Conversion in an LPCVD tube: a wrong inlet condition and its repair

The first solution below is wrong. It fixes the inlet concentration at the feed value, and as a result accounts for more dichlorosilane (DCS) than the furnace receives.

The model

A vertical furnace deposits silicon nitride from DCS and ammonia. Gas flows along the annulus of area A between wafers and liner, from z = 0 to z = L. The premises are:

• The state is steady, with uniform temperature and pressure and constant volume flow Q. The velocity is u = Q/A.
• The DCS concentration c depends on z alone. Its axial flux is J = uc − Dax dc/dz, with a constant dispersion coefficient Dax.
• A surface of area Aₛ, spread evenly along the load, consumes DCS at kₛc per unit area, with constant kₛ.
• Both ends are closed, meaning that there is no dispersion outside the load. The feed, of concentration c_f, delivers the flux uc_f, and dc/dz = 0 at the exit.

A slice of the load obeys dJ/dz = −kₛAₛc/(AL). With x = z/L, y = c/c_f, Pe = uL/Dax and Da = kₛAₛ/Q, this becomes

y″/Pe − y′ − Da y = 0.  (1)

Trying exp(mx) gives m± = Pe(1 ± a)/2, where a = √(1 + 4Da/Pe). Every solution with y′(1) = 0 is a multiple of

g(x) = (a − 1) exp[m₊(x − 1)] + (a + 1) exp[m₋(x − 1)],  (2)

for which g(1) = 2a. We want the exit fraction f = y(1) and the conversion 1 − f.

The wrong attempt

Mark this attempt by the subscript w. The gas entering is feed gas, the argument goes, so

y_w(0) = 1.  (3, wrong)

Then y_w = g(x)/g(0), and

f_w = 2a exp(Pe/2) / [(a + 1) exp(aPe/2) + (a − 1) exp(−aPe/2)].  (4, wrong)

The symptom

Let Pe → 0 at fixed Da, so that dispersion mixes the tube completely. Both exponents m± tend to zero, and y_w tends to 1 everywhere. The exhaust then carries away the whole feed while the surfaces consume a further Da times the feed. A well-mixed tube must instead satisfy 1 = f + Da f, or f = 1/(1 + Da).

The faulty line

Integrating (1) over the load, with y′(1) = 0, gives

f + Da ∫₀¹ y dx = y(0) − y′(0)/Pe.  (5)

The left side is exhaust plus consumption, in units of the feed, and must equal 1. For y_w the right side is instead

S = 1 + (a² − 1)(1 − E) / {2[(a + 1) + (a − 1)E]},  with E = exp(−aPe).  (6)

For positive Da and Pe we have a > 1 and E < 1, so S > 1. The fault is line (3). With c(0) = c_f, convection alone brings in the entire feed, and dispersion down the concentration gradient adds a flux that no gas line supplies.

The mended derivation

Require continuity of flux at the inlet, uc_f = J(0). This is the Danckwerts condition,

y(0) − y′(0)/Pe = 1.  (7)

Hence y = g(x)/[g(0) − g′(0)/Pe]. Since 1 − m±/Pe = (1 ∓ a)/2, the denominator is

½ exp(−Pe/2) [(1 + a)² exp(aPe/2) − (1 − a)² exp(−aPe/2)].

With g(1) = 2a, the exit fraction is

f = 4a exp(Pe/2) / [(1 + a)² exp(aPe/2) − (1 − a)² exp(−aPe/2)].  (8)

For Pe → ∞, a → 1 and Pe(1 − a)/2 → −Da, so f → exp(−Da), the plug-flow result. Equation (4) has the same limit, so a plug-flow check misses the slip.

For Pe → 0, put q = aPe/2 and rewrite (8) as

f = exp(Pe/2) / [cosh q + (1 + a²) sinh q/(2a)].

Here q → 0 and the second term in the bracket tends to Da. Thus f → 1/(1 + Da), as the well-mixed balance demands.

Both solutions are multiples of g, and (6) and (7) fix their ratio: y_w = S y. The slip multiplies every local deposition rate by S and leaves the normalised profile along the boat unchanged. Equation (4) is really c(L)/c(0), whereas the exit fraction is c(L)/c_f.

The size of the error

Take 0.3 Torr, 1050 K and a total ideal-gas flow of 500 sccm, referred to 273.15 K and 1 atm. The model furnace has these assumed parameters:

• 100 wafers of diameter 300 mm in a load 1 m long
• a liner of inner diameter 400 mm
• Dax = 0.3 m²/s and kₛ = 0.5 cm/s

Both wafer faces and the liner react, giving Aₛ = 15.4 m². Then u = 1.48 m/s, Pe = 4.92, Da = 0.948 and a = 1.33. The model gives, in units of the feed:

Inlet concentration: wrong 1, mended 0.858
Exhaust: wrong 0.506, mended 0.434
Consumption: wrong 0.659, mended 0.566
Exhaust plus consumption: wrong 1.165, mended 1

The slip overstates the exhaust fraction and every deposition rate by 16.5 %. The conversion read from the exhaust comes out as 49.4 % instead of 56.6 %. Fitting kₛ with (4) to the correct exit fraction would return 0.626 cm/s, which is 25.2 % too high.

The wrong exit fraction (4) lies above the mended one (8) at every Pe, as the plot shows for fixed Da = 0.948, with the model furnace marked at Pe = 4.92. At large Pe both approach the plug-flow value exp(−Da) = 0.387, which hides the slip. As dispersion takes over, f levels off at the well-mixed value 1/(1 + Da) = 0.513, while f_w climbs towards 1, as if the surfaces consumed nothing.

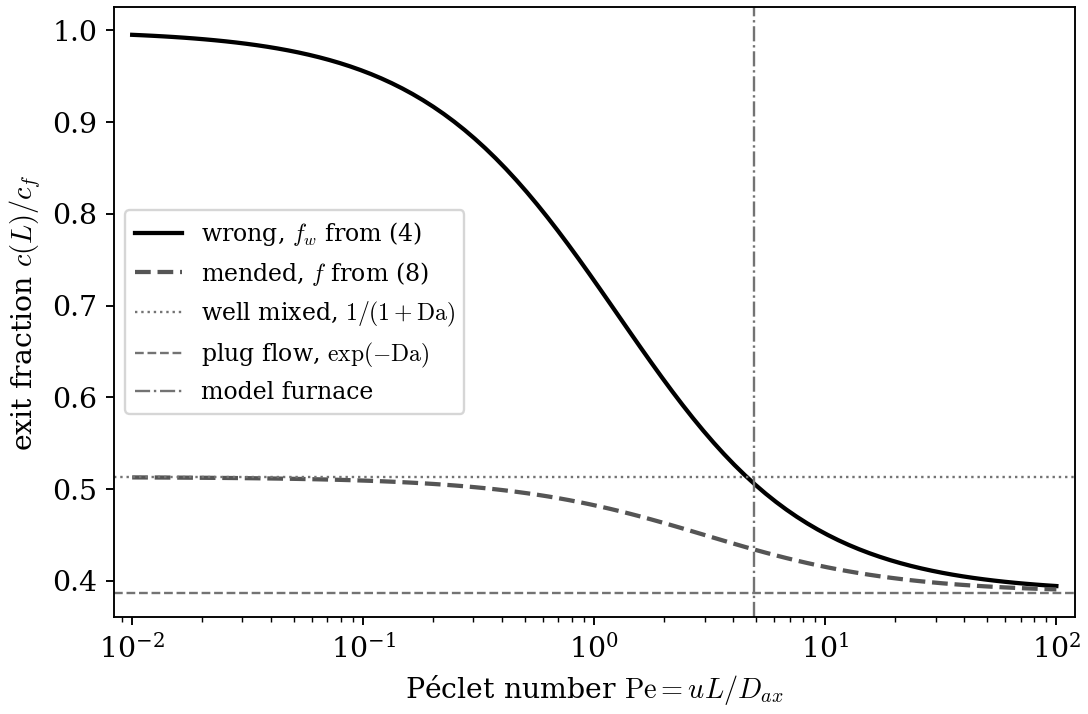

